\section*{Where do the bounds $2$, $\sqrt5$ and $5/2$ in the KCBS inequality come from?}

\textbf{Question.} Take five yes/no questions arranged on a pentagon, such that two neighbours can be asked together and cannot both be answered ``yes''. The Klyachko--Can--Binicio\u{g}lu--Shumovsky (KCBS) inequality says that the five ``yes'' probabilities add up to at most $2$ in a noncontextual model. The limit is supposed to be $\sqrt5$ in quantum theory and $5/2$ in a general probabilistic theory. Which premises go into each of these numbers? Why can a larger Hilbert space not beat $\sqrt5$, and what are the bounds for a cycle of any odd length? Finally, how would I set up the five questions for one photon in three waveguides on a silica chip, and how much loss could I afford?

\bigskip
\textbf{Answer.} The three numbers are the maxima of one sum under three sets of premises. I derive them for an odd cycle of length $n\ge5$, each time by proving an upper bound and then constructing a case that reaches it. The pentagon is the case $n=5$.

\subsection*{1. Common premises}

Label the questions $j=0,\dots,n-1$, with indices taken modulo $n$. Write $x_j=1$ for ``yes'' and $x_j=0$ for ``no''. The questions are the vertices of the cycle graph $C_n$, whose edges join $j$ to $j+1$. Assume the following.

\begin{itemize}
\item[(P1)] \emph{Compatibility.} Questions $j$ and $j+1$ can be asked together in one run. Such a pair is called a context. The preparation is the same whichever context is chosen.
\item[(P2)] \emph{Exclusivity.} In each context the outcome $(1,1)$ has probability zero.
\item[(P3)] \emph{No disturbance.} The probability $p_j$ of $x_j=1$ is the same in the context $(j-1,j)$ as in the context $(j,j+1)$.
\end{itemize}

By (P2) and (P3), the distribution of $(x_j,x_{j+1})$ is fixed by its marginals:
\begin{equation}\label{eq:joint}
\Pr(1,0)=p_j,\qquad \Pr(0,1)=p_{j+1},\qquad \Pr(0,0)=1-p_j-p_{j+1}.
\end{equation}
The quantity to be bounded is
\begin{equation}\label{eq:S}
S=\sum_{j=0}^{n-1}p_j=\frac12\sum_{j=0}^{n-1}\,(p_j+p_{j+1}),
\end{equation}
where the second form holds because each vertex lies on two edges.

\subsection*{2. General theories: $n/2$}

By a general theory I mean any assignment of probabilities that obeys (P1)--(P3). The last probability in \eqref{eq:joint} is nonnegative, so $p_j+p_{j+1}\le1$ on each of the $n$ edges. Inserting this in \eqref{eq:S} gives
\begin{equation}\label{eq:gen}
S\le\frac n2 .
\end{equation}
To reach the bound, let each context give $(1,0)$ or $(0,1)$ with probability $1/2$ each. Then $p_j=1/2$ in both contexts that contain $j$, all three premises hold, and $S=n/2$.

The fractional packing number $\alpha^*$ of a graph is defined as the largest sum of nonnegative vertex weights such that the weights on each clique (set of mutually adjacent vertices) add up to at most $1$. For $n\ge5$ the cycle contains no triangle, so its maximal cliques are its edges. The problem just solved is therefore the one that defines $\alpha^*$, and $\alpha^*(C_n)=n/2$.

\subsection*{3. Noncontextual models: $(n-1)/2$}

Now add the premise of noncontextuality.

\begin{itemize}
\item[(NC)] Each run has a hidden state $\lambda$, drawn from a probability measure $\mu$ that does not depend on the context. The hidden state fixes an answer $x_j(\lambda)\in\{0,1\}$ to every question, and this answer does not depend on which neighbour is asked along with it.
\end{itemize}

Then $p_j=\int x_j\,d\mu$, and (P2) reads $\int x_jx_{j+1}\,d\mu=0$. The integrand is nonnegative and there are finitely many edges. Hence, apart from a set of $\lambda$ of measure zero, $x_j+x_{j+1}\le1$ holds on all edges at once. Summing over the edges gives
\begin{equation}
2\sum_j x_j(\lambda)\le n .
\end{equation}
The left side is an even integer and $n$ is odd, so the left side is at most $n-1$. Averaging over $\lambda$ yields
\begin{equation}\label{eq:nc}
S\le\frac{n-1}{2}.
\end{equation}
For $n=5$ this is the KCBS inequality $S\le2$.

The assignment with $x_j=1$ for $j=0,2,\dots,n-3$ and $x_j=0$ otherwise has no two adjacent ones, and it reaches \eqref{eq:nc}. The ones of an allowed assignment form an independent set, that is, a set of vertices with no edge among them. The size of the largest such set is the independence number $\alpha$, so $\alpha(C_n)=(n-1)/2$.

The bound also covers models in which $\lambda$ fixes context-independent response probabilities $\xi_j(\lambda)$, provided the two answers in a context are independent for given $\lambda$. To see this, append to $\lambda$ independent numbers $r_j$, uniform on $[0,1]$, and set $x_j=1$ when $r_j<\xi_j(\lambda)$. The enlarged model obeys (NC) and has the same statistics. The proviso cannot be dropped: the example of Section 2 has a single hidden state with $\xi_j=1/2$ and correlated answers, and it reaches $n/2$.

\subsection*{4. Quantum theory: an upper bound in any dimension}

Replace (NC) by the quantum premise.

\begin{itemize}
\item[(Q)] Question $j$ is an orthogonal projector $P_j$, the same in both of its contexts, with $P_jP_{j+1}=0$. A preparation is a density operator $\rho$, and $p_j=\mathrm{Tr}(\rho P_j)$.
\end{itemize}

The context $(j,j+1)$ is the projective measurement $\{P_j,\;P_{j+1},\;1-P_j-P_{j+1}\}$, so (P1)--(P3) are satisfied. No restriction is placed on the dimension or on the ranks of the projectors. Since $S$ is linear in $\rho$ and $\rho$ is a mixture of pure states, it suffices to bound $S$ for a unit vector $|\psi\rangle$.

\textbf{Step 1: a Gram matrix.} Define $|w_j\rangle=P_j|\psi\rangle$ and the $n\times n$ matrix $G_{jk}=\langle w_j|w_k\rangle$. It is positive semidefinite, because $z^\dagger Gz=\|\sum_jz_jw_j\|^2$ for any complex column $z$. From $P_j^2=P_j$ and $P_jP_{j+1}=0$ we get
\begin{equation}\label{eq:gram}
G_{jj}=\langle\psi|w_j\rangle=p_j,\qquad G_{j,j+1}=G_{j+1,j}=0,\qquad \mathrm{Tr}\,G=S .
\end{equation}

\textbf{Step 2: Cauchy--Schwarz.} Let $J$ be the $n\times n$ matrix with all entries equal to $1$. By \eqref{eq:gram}, $S$ is the overlap of $|\psi\rangle$ with $\sum_j|w_j\rangle$. The Cauchy--Schwarz inequality then gives
\begin{equation}\label{eq:cs}
S^2\le\Big\|\sum_jw_j\Big\|^2=\sum_{j,k}G_{jk}=\mathrm{Tr}(JG).
\end{equation}

\textbf{Step 3: use the zeros of $G$.} Let $A$ be the adjacency matrix of the cycle, with entries $1$ for neighbours and $0$ otherwise. By \eqref{eq:gram}, $\mathrm{Tr}(AG)=0$. We may therefore replace $J$ by $M=J-tA$ for any real $t$. If $M$ has orthonormal eigenvectors $f_k$, eigenvalues $m_k$ and largest eigenvalue $\Lambda(t)$, then
\begin{equation}\label{eq:trace}
\mathrm{Tr}(JG)=\mathrm{Tr}(MG)=\sum_km_k\,f_k^\dagger Gf_k\le\Lambda(t)\,\mathrm{Tr}\,G .
\end{equation}
The inequality holds because the numbers $f_k^\dagger Gf_k$ are nonnegative and add up to $\mathrm{Tr}\,G$. Together, \eqref{eq:cs} and \eqref{eq:trace} give $S^2\le\Lambda(t)S$. Thus either $S=0$ or $S\le\Lambda(t)$.

\textbf{Step 4: diagonalise.} Take the Fourier vectors with components $(f_k)_j=e^{2\pi ijk/n}/\sqrt n$, for $k=0,\dots,n-1$. Adding the two neighbouring components shows that $Af_k=2\cos(2\pi k/n)f_k$. Adding all components shows that $Jf_0=nf_0$ and that $Jf_k=0$ for $k\ne0$. Hence
\begin{equation}
m_0=n-2t,\qquad m_k=-2t\cos\frac{2\pi k}{n}\quad(k\ne0).
\end{equation}
For odd $n$ the angles $2\pi k/n$ closest to $\pi$ are $\pi\pm\pi/n$. With the abbreviation $c=\cos(\pi/n)$, it follows for $t\ge0$ that
\begin{equation}
\Lambda(t)=\max\{\,n-2t,\;2tc\,\}.
\end{equation}

\textbf{Step 5: choose $t$.} The first entry falls with $t$ and the second rises, so $\Lambda$ is smallest where they are equal, at $t=n/[2(1+c)]$. This gives
\begin{equation}\label{eq:q}
S\le Q_n\equiv\frac{nc}{1+c}=\frac{n\cos(\pi/n)}{1+\cos(\pi/n)} .
\end{equation}
The dimension of the Hilbert space entered none of the five steps, so enlarging it cannot raise the bound.

\subsection*{5. Three dimensions reach the bound}

Choose an orthonormal basis of a three-dimensional space and let $\psi=(0,0,1)$. Take $P_j=|v_j\rangle\langle v_j|$, with real unit vectors on a cone of half-angle $\beta<\pi/2$ around $\psi$:
\begin{equation}\label{eq:v}
v_j=(\sin\beta\cos j\varphi,\;\sin\beta\sin j\varphi,\;\cos\beta),\qquad \varphi=\pi-\frac\pi n .
\end{equation}
Since $n$ is odd, $n\varphi=(n-1)\pi$ is a multiple of $2\pi$. The cycle therefore closes, $v_{j+n}=v_j$. The scalar products are
\begin{equation}\label{eq:overlap}
v_j\cdot v_{j+l}=\cos^2\beta+\sin^2\beta\,\cos l\varphi .
\end{equation}
With $\cos\varphi=-c$, neighbours are orthogonal when $\cos^2\beta=c\sin^2\beta$, that is, when
\begin{equation}\label{eq:beta}
\cos^2\beta=\frac{c}{1+c},\qquad \sin^2\beta=\frac1{1+c}.
\end{equation}
Each question then has $p_j=\cos^2\beta$, so $S=nc/(1+c)=Q_n$. The bound \eqref{eq:q} is thus the quantum maximum.

The Lov\'asz number $\vartheta$ of a graph is defined as the maximum of $\mathrm{Tr}(JX)$ over positive semidefinite matrices $X$ of unit trace that vanish on the edges. The argument of Steps 3--5 applies to any such $X$ and gives $\vartheta(C_n)\le Q_n$. For the vectors \eqref{eq:v}, the matrix $X=G/S$ is admissible, and \eqref{eq:cs} gives $\mathrm{Tr}(JX)\ge S=Q_n$. Hence $\vartheta(C_n)=Q_n$.

\subsection*{6. The three bounds compared}

The half-angle identity $\tan^2(\pi/2n)=(1-c)/(1+c)$ turns \eqref{eq:q} into
\begin{equation}
Q_n=\frac n2-\frac{\delta_n}{2},\qquad \delta_n=n\tan^2\frac{\pi}{2n}=\frac{\pi^2}{4n}\left(\frac{\tan y}{y}\right)^2,\qquad y=\frac{\pi}{2n}.
\end{equation}
The function $\tan y/y$ increases on $(0,\pi/2)$, so $\delta_n$ decreases with $n$. The formula gives $\delta_3=1$, and therefore $0<\delta_n<1$ for $n\ge5$. For every odd $n\ge5$ the three maxima are strictly ordered:
\begin{equation}\label{eq:result}
\underbrace{\frac{n-1}{2}}_{\text{noncontextual},\ \alpha}
\;<\;
\underbrace{\frac{n\cos(\pi/n)}{1+\cos(\pi/n)}}_{\text{quantum},\ \vartheta}
\;<\;
\underbrace{\frac n2}_{\text{general},\ \alpha^*}.
\end{equation}
The first inequality shows that no model obeying (NC) reproduces the quantum probabilities of Section 5. As $n\to\infty$, $\delta_n$ tends to zero and the gap between the quantum and the general bound closes.

Compared with the noncontextual maximum $(n-1)/2$, the general maximum is higher by $1/2$ and the quantum maximum by $(1-\delta_n)/2$. The figure shows these differences against $n$, with points at the odd cycle lengths and a curve that continues the formula between them. The quantum excess is 0.236 for the pentagon, just under half of the interval between the other two bounds, grows to 0.318 for the heptagon and approaches $1/2$ from below.

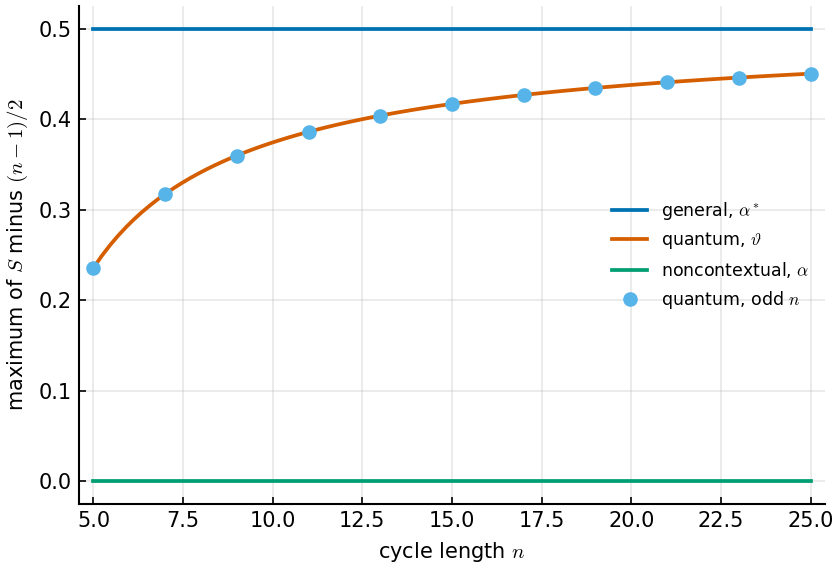

For the pentagon, $c=(1+\sqrt5)/4$, so
\begin{equation}
\frac{c}{1+c}=\frac{1+\sqrt5}{5+\sqrt5}=\frac1{\sqrt5},\qquad Q_5=\sqrt5=2.236.
\end{equation}
Equation \eqref{eq:result} becomes $2<\sqrt5<5/2$. For the heptagon the three values are $3$, $3.318$ and $7/2$.

\textbf{Correlator form.} Define $Z_j=1-2x_j=\pm1$. From \eqref{eq:joint}, $\langle Z_jZ_{j+1}\rangle=1-2p_j-2p_{j+1}$, and so
\begin{equation}\label{eq:K}
K=\sum_j\langle Z_jZ_{j+1}\rangle=n-4S .
\end{equation}
For $n=5$ the lower bounds on $K$ are $-3$ in noncontextual models, $5-4\sqrt5$ in quantum theory and $-5$ in general theories.

\textbf{Dependence on the state.} Both $e^{i\varphi}$ and $e^{2i\varphi}$ are $n$th roots of unity different from $1$, so the sums of $e^{ij\varphi}$ and of $e^{2ij\varphi}$ over $j$ vanish. The projectors built from \eqref{eq:v} therefore add up to
\begin{equation}
\sum_jP_j=\mathrm{diag}\Big(\frac n2\sin^2\beta,\;\frac n2\sin^2\beta,\;n\cos^2\beta\Big).
\end{equation}
For $n=5$ and a three-dimensional state $\rho$ with fidelity $F=\langle\psi|\rho|\psi\rangle$, this gives
\begin{equation}
S=\frac{5-\sqrt5}{2}\,(1-F)+\sqrt5\,F .
\end{equation}
These five projectors violate the inequality when $F>(5+\sqrt5)/10=0.724$. The maximally mixed state has $F=1/3$ and $S=5/3$, which satisfies it.

\textbf{Dependence of $5/2$ on the premises.} Take two independent copies of a pentagon experiment, so that the event ``yes to $j$ in the first and yes to $l$ in the second'' has probability $p_jp_l$. Call two such events exclusive if their questions are neighbours in at least one copy. Add the premise that pairwise exclusive events have total probability at most $1$. For fixed $k$, the five events $(j,\,l=2j+k)$ are pairwise exclusive: if two values of $j$ differ by $\pm1$ they are neighbours in the first copy, and if they differ by $\pm2$ the values of $l$ differ by $\mp1$ modulo $5$. Hence $\sum_jp_jp_{2j+k}\le1$. Summing over the five values of $k$ gives $S^2\le5$, so this added premise lowers the general bound from $5/2$ to $\sqrt5$.

\subsection*{7. One photon in three waveguides}

Model the silica chip as three guides, called upper, middle and lower, each carrying one mode of the same frequency, polarisation and propagation constant. The states with one photon in one of the guides span a three-dimensional space. Set $n=5$ and leave out loss for the moment.

\textbf{Changing the context.} Let $u_j=v_j\times v_{j+1}$, so that $(v_j,v_{j+1},u_j)$ is a right-handed orthonormal basis for the context $(j,j+1)$. The vector $v_{j+2}$ is orthogonal to $v_{j+1}$, so it lies in the plane of $v_j$ and $u_j$. Expanding it there and taking the cross product with $v_{j+1}$ gives
\begin{equation}\label{eq:step}
v_{j+2}=g\,v_j+h\,u_j,\qquad u_{j+1}=h\,v_j-g\,u_j .
\end{equation}
Equations \eqref{eq:overlap} and \eqref{eq:beta}, with $\cos2\varphi=2c^2-1$, give
\begin{equation}
g=\frac{c+2c^2-1}{1+c}=2c-1=\frac{\sqrt5-1}{2}.
\end{equation}
The other coefficient is the triple product $h=v_{j+2}\cdot(v_j\times v_{j+1})=2\cos\beta\,\sin(\pi/5)$. It is positive, so $h=\sqrt{1-g^2}$.

For a photon in any state $\phi$, define the amplitudes $a_j=\langle v_j|\phi\rangle$ and $b_j=\langle u_j|\phi\rangle$. Let the outer guides carry $a_j$ and $a_{j+1}$, and let the middle guide carry $b_j$. By \eqref{eq:step}, the next context is reached by mixing the guide that carries $a_j$ with the middle guide. The guide that carries the shared question $j+1$ is left untouched.

\textbf{The coupler.} Assume that a directional coupler of length $L$ obeys the coupled-mode equations $i\,da/dz=\kappa b$ and $i\,db/dz=\kappa a$. Here $z$ is the distance along the guides, $\kappa$ is the coupling constant, and the common propagation phase has been removed. Put $\chi=\kappa L$ and multiply the middle amplitude by $i$, with a phase shifter, both before and after the coupler. The pair (outer, middle) is then transformed by
\begin{equation}\label{eq:R}
R(\chi)=
\begin{pmatrix}1&0\\0&i\end{pmatrix}
\begin{pmatrix}\cos\chi&-i\sin\chi\\-i\sin\chi&\cos\chi\end{pmatrix}
\begin{pmatrix}1&0\\0&i\end{pmatrix}
=\begin{pmatrix}\cos\chi&\sin\chi\\\sin\chi&-\cos\chi\end{pmatrix}.
\end{equation}
This is the map \eqref{eq:step} when $\cos\chi=g$.

Identify the upper, middle and lower input modes with $v_0$, $u_0$ and $v_1$. Build five circuits with zero to four such couplers, placed alternately on the upper and the lower pair of guides, beginning with the upper. Detectors on the outer guides then ask these questions:

\begin{center}
\begin{tabular}{l|ccccc}
number of couplers & 0 & 1 & 2 & 3 & 4\\
\hline
upper detector & 0 & 2 & 2 & 4 & 4\\
lower detector & 1 & 1 & 3 & 3 & 0
\end{tabular}
\end{center}

The last entry follows from $v_5=v_0$. Counting the upper detector of the first circuit and the lower detector of the last as the same question thus rests on the premise that the couplers have $\cos\chi=g$.

\textbf{The input state.} For $\phi=\psi$ the input amplitudes are
\begin{equation}
a_0=a_1=\cos\beta,\qquad b_0=\sin^2\beta\,\sin\varphi=\sin\beta\,\sqrt{1-c}.
\end{equation}
To prepare them, launch the photon in the upper guide and apply $R(\beta)$ to the upper pair, which gives $(\cos\beta,\sin\beta,0)$. Next apply $R(\chi')$ to the lower pair, with $\chi'=\arcsin\sqrt c$. Since $\sqrt c\,\sin\beta=\cos\beta$, the result is $(a_0,-b_0,a_1)$. A phase shift of $\pi$ in the middle guide completes the preparation.

\textbf{Loss.} Assume that each heralded run starts with one photon, and that all paths in all five circuits have the same length $\ell$ and power attenuation coefficient $\gamma$. Assume also that the detectors have a common efficiency $\eta_d$ and no dark counts. All click probabilities are then multiplied by $\eta=\eta_de^{-\gamma\ell}$. Record a run without a click as $(0,0)$. No run is discarded, so the ensemble stays independent of the context, as (NC) requires, and \eqref{eq:nc} applies unchanged. The prediction is
\begin{equation}\label{eq:loss}
S=\eta\sqrt5,\qquad S>2\iff\eta>\frac2{\sqrt5}=0.894.
\end{equation}

By \eqref{eq:S}, $S$ is estimated as half the sum, over the five circuits, of the fraction of runs with a click in either outer detector. Such a click has probability $q=2\eta/\sqrt5$. For $N$ independent runs per circuit, the binomial variance gives the estimate a variance
\begin{equation}\label{eq:var}
\sigma^2=\frac{5\,q(1-q)}{4N}.
\end{equation}

\textbf{Numbers.} Take the assumed model parameters $\kappa=1.0\ \mathrm{mm}^{-1}$, $\gamma=0.02\ \mathrm{cm}^{-1}$, $\ell=2$ cm and $\eta_d=0.97$. The results below belong to this model chip.

The two preparation couplers have lengths $\beta/\kappa=0.838$ mm and $\chi'/\kappa=1.12$ mm. Each context-changing coupler has length $\arccos(g)/\kappa=0.905$ mm and a cross-coupled power fraction $h^2=0.618$. Without loss, each circuit sends the photon to each outer guide with probability $0.447$ and to the middle guide with probability $0.106$.

The overall efficiency is $\eta=0.932$, so each outer detector clicks with probability $p_j=0.417$. Equations \eqref{eq:loss} and \eqref{eq:K} give
\begin{equation}
S=2.084>2,\qquad K=-3.336<-3 .
\end{equation}
By \eqref{eq:var}, the excess $S-2=0.084$ equals 5 standard deviations at about $N=615$ runs per circuit. With these detectors and this attenuation, the model chip violates the KCBS inequality for path lengths below $\gamma^{-1}\ln(\sqrt5\,\eta_d/2)=4.06$ cm.